Dear colleague,

The current through a diode with a series resistance can be written as an explicit function of the applied voltage by means of the Lambert function $W$. I shall derive the power series of this function, its expansion at the branch point and its form at large argument, and then turn these into statements about your $I(V)$ curve. Throughout, $e$ is the base of the natural logarithm, logarithms of positive numbers are real, square roots of positive numbers are positive, and contours run counterclockwise.

## Definition and real branches

A value $W(z)$ is a solution $w$ of

$$f(w)\equiv we^{w}=z. \tag{1}$$

The derivative $f'(w)=(1+w)e^{w}$ has a single zero, at $w=-1$, where $f=-1/e$. By the inverse function theorem, $f$ has a local analytic inverse around every other value of $w$.

On the real axis, $f$ falls from $0$ to $-1/e$ as $w$ goes from $-\infty$ to $-1$, and then rises without bound. Each monotonic piece has its own inverse. The principal branch $W_0$ is defined for $z\ge -1/e$ and has $W_0\ge -1$. The lower branch $W_{-1}$ is defined for $-1/e\le z<0$ and has $W_{-1}\le -1$. For $z>0$, equation (1) therefore has one real solution, the positive number $W_0(z)$.

Differentiating (1) gives $(1+W)e^{W}\,dW/dz=1$. With $e^{W}=z/W$ this becomes, for $z\ne0$ and $W\ne-1$,

$$z\frac{dW}{dz}=\frac{W}{1+W}. \tag{2}$$

## The power series

Let $z$ be complex with $|z|<1/e$. On the unit circle $|w|=1$ we have

$$|f(w)|=e^{\operatorname{Re}w}\ge 1/e>|z|.$$

By Rouché's theorem, $f(w)-z$ has as many zeros inside this circle as $f(w)$, which has one simple zero, at the origin. For real $z$ that zero is real, since otherwise its complex conjugate would be a second one. It then lies between $-1$ and $1$, so it is $W_0(z)$. For complex $z$ I take it as the definition of $W_0$ in the disc.

The function $wf'(w)/[f(w)-z]$ has a simple pole at this zero, with residue $W_0(z)$; for $z=0$ the pole is removed by the factor $w$. The residue theorem gives

$$W_0(z)=\frac{1}{2\pi i}\oint_{|w|=1}\frac{wf'(w)}{f(w)-z}\,dw.$$

Because $|z/f|\le e|z|<1$ on the contour, the geometric series $1/(f-z)=\sum_{n\ge0}z^n/f^{n+1}$ converges uniformly there and may be integrated term by term. The coefficient of $z^n$ is

$$c_n=\frac{1}{2\pi i}\oint\frac{wf'(w)}{f(w)^{n+1}}\,dw.$$

For $n=0$ the integrand is $1+w$, so $c_0=0$. For $n\ge1$ we use $f'/f^{n+1}=-(f^{-n})'/n$ and integrate by parts. A closed contour leaves no boundary term, and

$$c_n=\frac1n\,\frac{1}{2\pi i}\oint\frac{e^{-nw}}{w^{n}}\,dw=\frac1n\,\frac{(-n)^{n-1}}{(n-1)!},$$

where the last step picks out the coefficient of $w^{n-1}$ in $e^{-nw}$. Hence

$$W_0(z)=\sum_{n=1}^{\infty}\frac{(-n)^{n-1}}{n!}\,z^n=z-z^2+\frac32z^3-\frac83z^4+\cdots,\qquad |z|<\frac1e. \tag{3}$$

The ratio of successive coefficients is

$$\left|\frac{c_{n+1}}{c_n}\right|=\left(1+\frac1n\right)^{n-1},$$

which tends to $e$. The radius of convergence is therefore $1/e$, and the series diverges for $|z|>1/e$. The ratio also stays below $e$, so for $0<z<1/e$ the terms alternate in sign and decrease in size. By the alternating series test, the error of a partial sum is then smaller than the first omitted term.

## The branch point

At $z=-1/e$ the two real branches meet at $w=-1$, where $f'$ vanishes. Put $w=-1+u$. Equation (1) becomes $ez=(u-1)e^{u}$, and the exponential series gives

$$ez+1=\sum_{k=2}^{\infty}\frac{k-1}{k!}\,u^k=\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{8}+\cdots.$$

The leading term is quadratic, so I introduce a variable $p$ by $p^2=2(ez+1)$. Then

$$p^2=u^2\left(1+\frac23u+\frac14u^2+\cdots\right).$$

The bracket is analytic and equals $1$ at $u=0$, so near that point it has an analytic square root that also equals $1$ there. Choosing $p$ as $u$ times this root and using the binomial series, we obtain

$$p=u+\frac13u^2+\frac{5}{72}u^3+\cdots. \tag{4}$$

Now $dp/du=1$ at the origin. The inverse function theorem makes $u$ an analytic function of $p$, with a power series that converges in a neighbourhood of $p=0$. Insert $u=p+b_2p^2+b_3p^3+\cdots$ into (4). The coefficients of $p^2$ and $p^3$ must vanish:

$$b_2+\frac13=0,\qquad b_3+\frac23b_2+\frac5{72}=0.$$

Thus $b_2=-1/3$ and $b_3=11/72$, and

$$W=-1+p-\frac13p^2+\frac{11}{72}p^3+O(p^4),\qquad p=\pm\sqrt{2(ez+1)}. \tag{5}$$

For real $z$ just above $-1/e$, $u$ has the sign of $p$. The plus sign therefore gives $W_0$ and the minus sign gives $W_{-1}$. One small circuit of $z$ around $-1/e$ reverses $p$ and exchanges the two solutions, so this is a square-root branch point. Since $dp/dz=e/p$, the slope of $W_0$ diverges there. This singularity lies on the circle $|z|=1/e$ and accounts for the radius of convergence of (3).

## Large argument

Let $z$ be real and greater than $e$, so that $w=W_0(z)>1$. Define

$$L_1=\ln z,\qquad L_2=\ln\ln z,\qquad \varepsilon=L_2/L_1,$$

for which $0<\varepsilon<1$. The logarithm of (1) reads

$$w+\ln w=L_1. \tag{6}$$

Since $\ln w>0$, we have $w<L_1$. Hence $\ln w<L_2$, and (6) gives $w>L_1-L_2$. We may therefore write $w=L_1-L_2+\delta$ with $\delta>0$. Substituting this in (6), with $\ln w=L_2+\ln(1-\varepsilon+\delta/L_1)$, yields

$$\delta=-\ln\left(1-\varepsilon+\frac{\delta}{L_1}\right).$$

Dropping the positive term $\delta/L_1$ increases the right side, so for every $z>e$

$$0<\delta<-\ln(1-\varepsilon). \tag{7}$$

As $z\to\infty$, $\varepsilon\to0$ and (7) shows that $\delta=O(\varepsilon)$. Expanding the logarithm in the equation for $\delta$ then gives

$$\delta=\varepsilon-\frac{\delta}{L_1}+\frac12\left(\varepsilon-\frac{\delta}{L_1}\right)^2+O(\varepsilon^3).$$

Once $L_2>1$ we have $1/L_1<\varepsilon$, so this relation first shows that $\delta=\varepsilon+O(\varepsilon^2)$. Putting that back on the right gives $\delta=\varepsilon-\varepsilon/L_1+\varepsilon^2/2+O(\varepsilon^3)$. The result is

$$W_0(z)=L_1-L_2+\frac{L_2}{L_1}+\frac{L_2(L_2-2)}{2L_1^2}+O\!\left(\frac{L_2^3}{L_1^3}\right),\qquad z\to+\infty. \tag{8}$$

## The diode

I model your silicon diode as a junction obeying the Shockley law, in series with a constant resistance $R>0$, in a steady state at a fixed temperature $T$. The saturation current $I_s>0$ and the ideality factor $\eta>0$ are taken to be independent of bias. The terminal voltage $V$ and the current $I$ count as positive in the forward direction. The results below hold under these premises.

Write $a=\eta k_BT/q$, with $k_B$ the Boltzmann constant and $q$ the elementary charge. The junction carries the voltage $V-IR$, so

$$I=I_s\left[\exp\left(\frac{V-IR}{a}\right)-1\right]. \tag{9}$$

Set $w=R(I+I_s)/a$. The exponent in (9) becomes $(V+I_sR)/a-w$. Adding $I_s$ to both sides and multiplying by $Re^{w}/a$ turns (9) into $we^{w}=z$, with the positive argument $z$ given below. The real solution is thus the principal branch:

$$I(V)=\frac aR\,W_0(z)-I_s,\qquad z=\frac{I_sR}{a}\exp\left(\frac{V+I_sR}{a}\right). \tag{10}$$

At $V=0$, $z$ equals $f(I_sR/a)$, so $W_0=I_sR/a$ and the current vanishes.

Let $V_c$ be the voltage at which $z=1/e$. Then

$$V_c=a\left[\ln\frac{a}{I_sR}-1\right]-I_sR,\qquad z=\exp\left(\frac{V-V_c}{a}-1\right). \tag{11}$$

**Below $V_c$.** The series (3) converges and gives

$$I+I_s=I_s\,e^{(V+I_sR)/a}\left(1-z+\frac32z^2-\cdots\right).$$

As $R\to0$ at fixed $V$, $z$ tends to zero and the Shockley law without resistance is recovered.

**At $V_c$.** The current is analytic here, as at every real voltage, because $W_0>0$ keeps $f'$ away from zero. The series nevertheless diverges for $V>V_c$. By (11), the complex voltages $V_c\pm i\pi a$ correspond to $z=-1/e$, where (5) gives the continued current a square-root branch point. These points lie on the edge of the half-plane $\operatorname{Re}V<V_c$, which is the region $|z|<1/e$. A singularity at complex voltage thus sets the range of real voltages in which you can use the series.

**Above $V_c+2a$.** Here $z>e$ and $L_1=(V-V_c)/a-1$, so

$$I=\frac{V-V_c-a}{R}-\frac aR\ln\left(\frac{V-V_c}{a}-1\right)+\frac aR\,\delta-I_s, \tag{12}$$

with $\delta$ bounded by (7) and expanded in (8). Because of the logarithm, $I-V/R$ has no finite limit as $V\to\infty$, and the curve has no straight asymptote.

The slope follows from (2) and $dz/dV=z/a$. At every voltage $dI/dV=W_0/[R(1+W_0)]$, or

$$\frac{dV}{dI}=R\left(1+\frac1{W_0(z)}\right). \tag{13}$$

If you read $R$ from the inverse slope of the curve, you overestimate it by the fraction $1/W_0$.

## Numerical illustration

Take $T$ = 300 K and the assumed model parameters $I_s$ = 1.0 × 10⁻¹² A, $R$ = 10 Ω and $\eta$ = 1. The numbers that follow belong to this model. They are $a$ = 25.85 mV and $V_c$ = 0.5344 V, where the current is 0.720 mA. The two branch points lie 81.2 mV above and below the real voltage axis.

The table compares (10) with the currents obtained when $W_0$ in (10) is replaced by a truncated expansion.

| $V$ (V) | $z$ | $I$ from (10) (mA) | Expansion used | $I$ from expansion (mA) |
|---|---|---|---|---|
| 0.5 | 0.0971 | 0.2296 | (3), three terms | 0.2302 |
| 0.7 | 222 | 10.38 | (8), two terms | 9.609 |
| 0.7 | 222 | 10.38 | (8), four terms | 10.39 |
| 0.9 | 5.09 × 10⁵ | 27.828 | (8), two terms | 27.312 |
| 0.9 | 5.09 × 10⁵ | 27.828 | (8), four terms | 27.830 |

At 0.5 V, which is below $V_c$, the three-term series is too high by 5.16 × 10⁻⁴ mA, within the bound of 6.12 × 10⁻⁴ mA set by the first omitted term. The other two voltages exceed $V_c+2a$. At 0.9 V the form $\ln z-\ln\ln z$ gives a current too low by 0.516 mA, within the bound of 0.564 mA that follows from (7). At that voltage $W_0$ = 10.76, so by (13) the inverse slope you would read from the model curve is 10.93 Ω, which exceeds the series resistance by 9.29 percent.

How far into forward bias must you go before the inverse slope is a good measure of $R$? The plot shows $dV/dI$ from (13) and its junction part $R/W_0=a/(I+I_s)$ against $V$, for the same model with $R$ = 10 Ω and $T$ = 300 K. The junction part dominates at low voltage and equals $R$ at $V_c+2a$ = 0.586 V, where $W_0=1$; beyond that it falls only slowly, so the inverse slope still exceeds $R$ by 24.9 percent at 0.7 V and by 9.29 percent at 0.9 V.

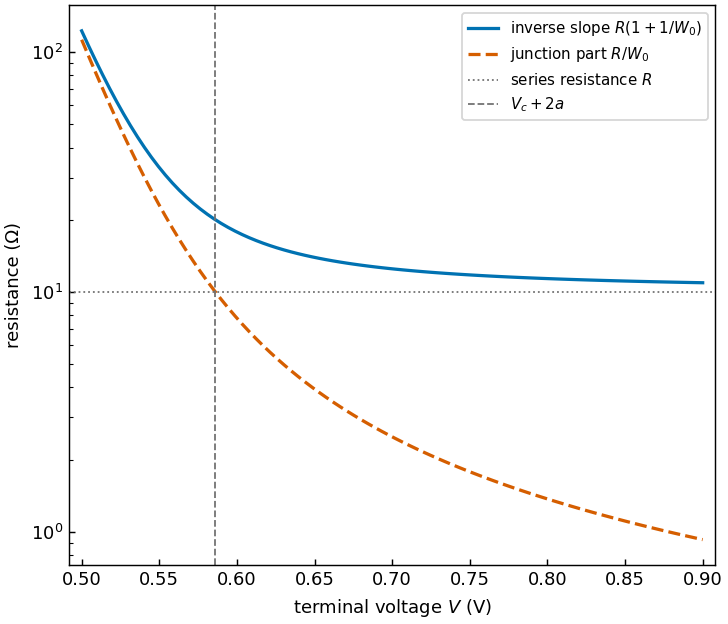

